# Projection-based embedding: the assumption that the level shift outweighs every other energy

## Statement

A closed-shell Kohn–Sham calculation on a whole system gives occupied orbitals that are localised and divided into an active set $a$ and an environment set $b$. The set $b$ is frozen. The active orbitals are then reoptimised with the same density functional, while a penalty $\mu P_B$, with $P_B=\sum_b|b\rangle\langle b|$ and $\mu>0$, pushes them away from the frozen ones. Let $F$ be the Kohn–Sham matrix of the whole system and

$$S=\sum_{ab}F_{ba}^2 .$$

To leading order in $1/\mu$ the frozen orbitals enter the active ones with amplitude $-F_{ba}/\mu$, and the energy per spin, taken without the penalty term, is too low by $2S/\mu$.

This result assumes that $\mu$ outweighs every other energy that resists or assists the mixing. When the assumption is dropped, the first correction gives

$$\boxed{\;\varepsilon_0-\varepsilon_{\rm emb}(\mu)=\frac{2S}{\mu}-\frac{3T}{\mu^2}+O(\mu^{-3})\;}$$

Here $\varepsilon_0$ is the energy per spin of the whole system and $\varepsilon_{\rm emb}$ that of the embedded calculation without the penalty. The quantity $T$ collects the orbital-energy differences and the response of the Kohn–Sham matrix:

$$T=\sum_{ab}F_{ba}\left[(\epsilon_b-\epsilon_a)F_{ba}+K[\Delta]_{ba}\right].$$

The response map $K$ and the density-matrix change $\Delta$ are defined below. With $\tau=T/S$, an energy, the correction divided by the leading term is $3\tau/(2\mu)$. The first correction is therefore small compared with the leading term when $\mu\gg\tfrac32|\tau|$.

For a model of a water dissociation site in a hydroxylated SiO$_2$ cluster, with the assumed parameters given below, $\tau$ is 4.40 eV. At a shift of 100 eV the leading term is 1000 meV and the correction takes back 66.0 meV of it.

## Conventions and premises

- Orbitals are real and orthonormal. The index $r$ denotes the unoccupied orbitals of the whole system.
- $\gamma$ is the density matrix of one spin, and both spins have the same one. The energy per spin $\varepsilon[\gamma]$ is half the total energy. Its first derivative is $F$, so that $d\varepsilon=\mathrm{tr}\,F\,d\gamma$. Its second derivative is the symmetric linear map $K$, so that $dF=K[d\gamma]$.
- The functional is smooth near $\gamma_0=\gamma_A^0+\gamma_B$, the converged density matrix of the whole system, and is defined for density matrices with occupations above one. The latter is needed because a reoptimised active orbital may overlap with a frozen one.
- Convergence of the whole system gives $F_{ra}=F_{rb}=0$. The elements $F_{ba}$ can differ from zero, because localisation mixes the occupied orbitals.
- Rotations within $a$, within $b$ and within $r$ leave $\gamma_A^0$ and $\gamma_B$ unchanged. They are chosen to make the three diagonal blocks of $F$ diagonal, with elements $\epsilon_a$, $\epsilon_b$ and $\epsilon_r$.
- The whole-system solution is a minimum with positive curvature for mixing of $a$ with $r$.

The embedded calculation follows the local minimum that starts from $\gamma_A^0$:

$$L(\mu)=\min_{\gamma_A}\left\{\varepsilon[\gamma_A+\gamma_B]+\mu\,\mathrm{tr}\,P_B\gamma_A\right\}.$$

The energy without the penalty is $\varepsilon_{\rm emb}=L-\mu\,\mathrm{tr}\,P_B\gamma_A$, evaluated at this minimum.

## Where the assumption enters

Let each active orbital be changed to

$$|a\rangle+\sum_bX_{ba}|b\rangle+\sum_rY_{ra}|r\rangle ,$$

after which the set is orthonormalised. To first order the density matrix changes by

$$\delta_1(X,Y)=\sum_{ab}X_{ba}\big(|b\rangle\langle a|+|a\rangle\langle b|\big)+\sum_{ar}Y_{ra}\big(|r\rangle\langle a|+|a\rangle\langle r|\big).$$

The second-order change adds population to $b$ and $r$ and removes it from $a$. Through second order the energy is therefore

$$\varepsilon=\varepsilon_0+2\sum_{ab}F_{ba}X_{ba}+Q(X,Y),$$

$$Q=\sum_{ab}(\epsilon_b-\epsilon_a)X_{ba}^2+\sum_{ar}(\epsilon_r-\epsilon_a)Y_{ra}^2+\tfrac12\mathrm{tr}\,\delta_1K[\delta_1].$$

A product of $X$ and $Y$ from the second-order density change would carry the factor $F_{rb}$, which is zero. The penalty is $\mu\sum X_{ba}^2$ plus terms of fourth order in the amplitudes, multiplied by $\mu$.

Setting the derivatives with respect to $X_{ba}$ and $Y_{ra}$ to zero gives, to first order in the amplitudes,

$$F_{ba}+\mu X_{ba}+(\epsilon_b-\epsilon_a)X_{ba}+K[\delta_1]_{ba}=0,$$

$$(\epsilon_r-\epsilon_a)Y_{ra}+K[\delta_1]_{ra}=0.$$

The assumption enters in the first of these equations. Keeping $F_{ba}+\mu X_{ba}$ and dropping the other two terms gives $X_{ba}=-F_{ba}/\mu$. The dropped terms are of two kinds: the difference between orbital energies, and the change of the Kohn–Sham matrix caused by the mixing itself.

The second equation shows a further effect. Although $F_{ra}=0$, the unoccupied orbitals are mixed in with amplitudes of order $1/\mu$, the same order as $X$, whenever $K[\delta_1]_{ra}$ is nonzero. They do not alter the leading energy term, since the energy has no term linear in $Y$. They do contribute to the next one.

## Derivation of the correction

**Step 1: scaled amplitudes.** Put $u=1/\mu$, $X=u\xi$ and $Y=u\eta$. The penalised energy becomes

$$\varepsilon_0+u\sum_{ab}\left(2F_{ba}\xi_{ba}+\xi_{ba}^2\right)+u^2Q(\xi,\eta)+O(u^3).$$

The fourth-order part of the penalty is of order $\mu u^4=u^3$ and belongs to the remainder.

Divide the stationarity condition for $\xi$ by $u$ and that for $\eta$ by $u^2$. At $u=0$ they become $\xi=-F$, in the $ba$ block, and $\partial Q/\partial\eta=0$. The curvature premise makes the second condition uniquely solvable. The implicit function theorem then gives a smooth solution for small $u$, so $L$ can be expanded in $u$ and differentiated term by term.

**Step 2: the penalised energy.** The order-$u$ part equals $-uS+u\sum(\xi_{ba}+F_{ba})^2$. Since $\xi+F$ is itself of order $u$, the last sum contributes at order $u^3$. Hence

$$L=\varepsilon_0-\frac S\mu+\frac T{\mu^2}+O(\mu^{-3}),\qquad T=\min_YQ(F,Y).$$

The sign of $F$ in the argument has no effect, because $Q$ is quadratic and the minimum runs over both signs of $Y$.

Let $Y^*$ be the minimising amplitude and $\Delta=\delta_1(F,Y^*)$. A quadratic form equals half the sum of its variables times its derivatives, and the derivatives with respect to $Y$ vanish at $Y^*$. This turns the minimum into the expression for $T$ in the statement.

**Step 3: removing the penalty.** At a minimum, the derivative of $L$ with respect to $\mu$ comes from the explicit $\mu$ alone, so $dL/d\mu=\mathrm{tr}\,P_B\gamma_A$. Therefore

$$\varepsilon_{\rm emb}=L-\mu\frac{dL}{d\mu}=\varepsilon_0-\frac{2S}\mu+\frac{3T}{\mu^2}+O(\mu^{-3}).$$

The factors 2 and 3 arise because $\mu\,d/d\mu$ multiplies $\mu^{-1}$ by $-1$ and $\mu^{-2}$ by $-2$. As $\mu\to\infty$ the embedded energy tends to $\varepsilon_0$. $\square$

## Check with a fixed Kohn–Sham matrix

Let $K=0$, with one active orbital at energy zero, one frozen orbital at energy $\Delta_b=\epsilon_b-\epsilon_a$, and coupling $v=F_{ba}$. The penalised matrix is

$$\begin{pmatrix}0&v\\v&\Delta_b+\mu\end{pmatrix}.$$

With $M=\Delta_b+\mu$ and $R_M=\sqrt{M^2+4v^2}$, its lower eigenvalue is $\lambda=(M-R_M)/2$. The weight of $b$ in the lower eigenvector is $d\lambda/d\mu=\tfrac12(1-M/R_M)$. Subtracting $\mu$ times this weight from $\lambda$ gives the energy without the penalty:

$$\varepsilon_{\rm emb}-\varepsilon_0=\frac{\Delta_b}{2}\left(1-\frac{M}{R_M}\right)-\frac{2v^2}{R_M}=-\frac{2v^2}{\mu}+\frac{3v^2\Delta_b}{\mu^2}+O(\mu^{-3}).$$

This agrees with the general formula, since $T=v^2\Delta_b$ when $K=0$. A frozen orbital above the active one ($\Delta_b>0$) assists the shift and reduces the error. One below it works against the shift and increases the error.

## Size at a water dissociation site in hydroxylated SiO$_2$

### The model

Water dissociates at a siloxane bridge and opens it into two silanol groups:

$$\mathrm{Si{-}O{-}Si+H_2O\rightarrow 2\,Si{-}OH}.$$

In the model cluster each of the two bridge Si atoms also carries one OH group and two framework oxygens. The active set contains the water molecule, the bridge, the two OH groups and the bonds from the two Si atoms to their neighbours. The division into active and environment orbitals thus passes through four framework oxygens.

At each of these oxygens the model keeps three orbitals:

- $a$, the Si–O bond orbital on the active side;
- $b$, the O–Si bond orbital on the environment side;
- $r$, one unoccupied orbital.

The four cuts are taken as equal and independent, and all other elements $F_{ba}$ are set to zero. The response at each cut is described by one dimensionless operator $D$, with nonzero elements $D_{ab}=D_{ba}=d$ and $D_{ar}=D_{ra}=g$, and a stiffness $w$:

$$K[\delta]=w\,D\,\mathrm{tr}(D\delta).$$

All parameters are assumed, so the resulting energies belong to the model:

| Parameter | Assumed value |
|---|---|
| coupling $v=F_{ba}$ | 2.5 eV |
| $\Delta_b=\epsilon_b-\epsilon_a$ | 1.5 eV |
| $\Delta_r=\epsilon_r-\epsilon_a$ | 15 eV |
| stiffness $w$ | 20 eV |
| $d$ | 0.3 |
| $g$ | 0.3 |

### The energy $\tau$

For one cut the quadratic form is

$$Q(X,Y)=\Delta_bX^2+\Delta_rY^2+2w(dX+gY)^2 .$$

At $X=v$ its minimum lies at $Y^*=-2wdg\,v/(\Delta_r+2wg^2)$. Inserting this and dividing by $v^2$ gives

$$\tau=\Delta_b+\frac{2wd^2}{1+2wg^2/\Delta_r}.$$

The first term is the level difference, 1.5 eV. The second is the response. It would be 3.60 eV if the unoccupied orbital were kept out, and relaxation into that orbital lowers it to 2.90 eV. The sum is $\tau=$ 4.40 eV. In this model the response is the larger part, so a comparison of $\mu$ with the orbital-energy difference alone would underestimate the correction.

### Energies of the cluster

Four cuts and two spins give a factor of 8. The total energy is too low by

$$\frac{16v^2}{\mu}-\frac{24v^2\tau}{\mu^2}$$

through second order in $1/\mu$.

| $\mu$ (eV) | Leading term (meV) | Correction subtracted (meV) | Correction / leading term (%) |
|---|---|---|---|
| 100 | 1000 | 66.0 | 6.60 |
| 1000 | 100 | 0.660 | 0.660 |
| 10000 | 10 | 0.00660 | 0.0660 |

The correction falls as $\mu^{-2}$ and the leading term as $\mu^{-1}$. A prescribed ratio $p$ between them is reached at $\mu=3\tau/(2p)$. For $p=$ 0.01 this is 660 eV.

The model can also be solved self-consistently, without expansion in $1/\mu$. The field $f=w\,\mathrm{tr}(D\delta)$, where $\delta$ is the full change of the density matrix, is adjusted until the lowest eigenvector of $F+fD+\mu P_B$ reproduces it. At $\mu=$ 100 eV the total energy is then too low by 936.6 meV. The leading term alone gives 1000 meV, and the two-term formula gives 934.0 meV, which is closer.

The two-term formula stays close to the self-consistent result at large shifts and falls below it as $\mu$ decreases, while the leading term alone lies above both. Plotted against $\mu$ is the amount by which the total energy of the model cluster is too low, divided by the leading term $16v^2/\mu$. The parameters are held at $v=$ 2.5 eV, $\Delta_b=$ 1.5 eV, $\Delta_r=$ 15 eV, $w=$ 20 eV, $d=$ 0.3 and $g=$ 0.3.

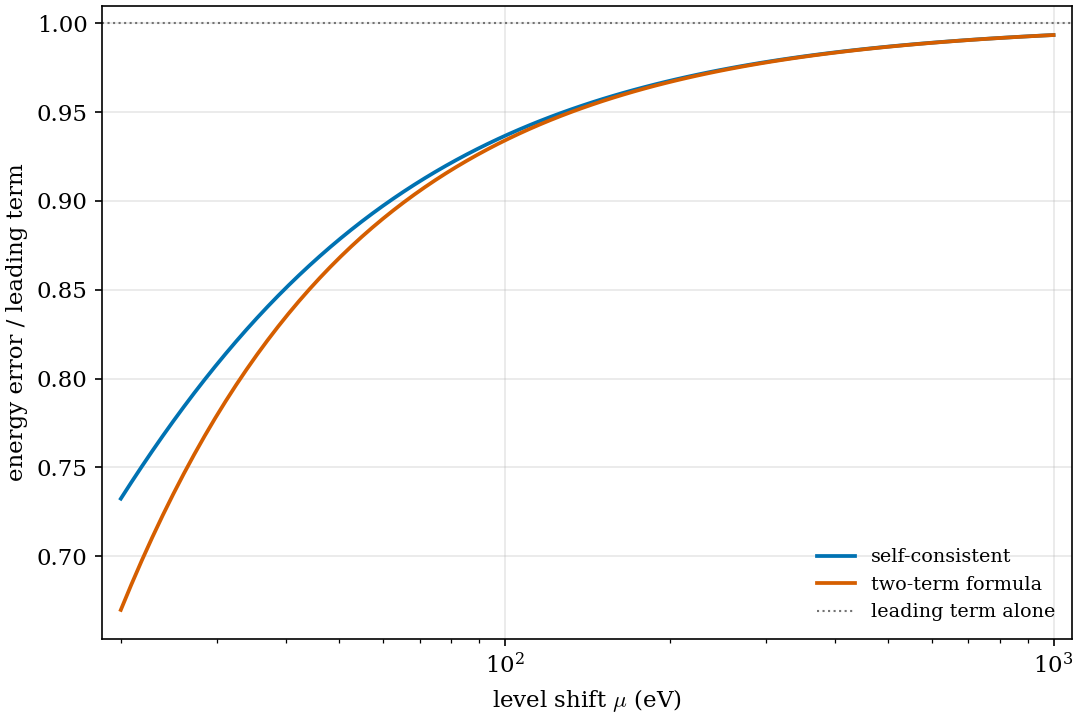

### Effect on the reaction energy

Suppose that opening the bridge changes the coupling at each cut from $v$ to an assumed $v'=$ 2.4 eV, with the other parameters unchanged and a new whole-system calculation for the product. The energies of reactant and product are both lowered, the product by less. The reaction energy, product minus reactant, is therefore too high by

$$(v^2-v'^2)\left(\frac{16}{\mu}-\frac{24\tau}{\mu^2}\right).$$

At $\mu=$ 100 eV the leading part is 78.4 meV and the correction reduces it by 5.18 meV. If the couplings and $\tau$ were the same in both states, both contributions would cancel.

## Consequence: removing the leading error

The penalty energy per spin follows from the same expansion:

$$\mu\,\mathrm{tr}\,P_B\gamma_A=\mu\frac{dL}{d\mu}=\frac S\mu-\frac{2T}{\mu^2}+O(\mu^{-3}).$$

Adding it twice to the embedded energy removes the leading error without separate knowledge of $F_{ba}$:

$$\varepsilon_{\rm emb}+2\mu\,\mathrm{tr}\,P_B\gamma_A=\varepsilon_0-\frac{T}{\mu^2}+O(\mu^{-3}).$$

What remains at second order is one third of the correction derived above, with the opposite sign. For the model cluster at $\mu=$ 100 eV, the second-order remainder leaves the total energy too low by 22.0 meV, compared with the leading error of 1000 meV before the penalty was added.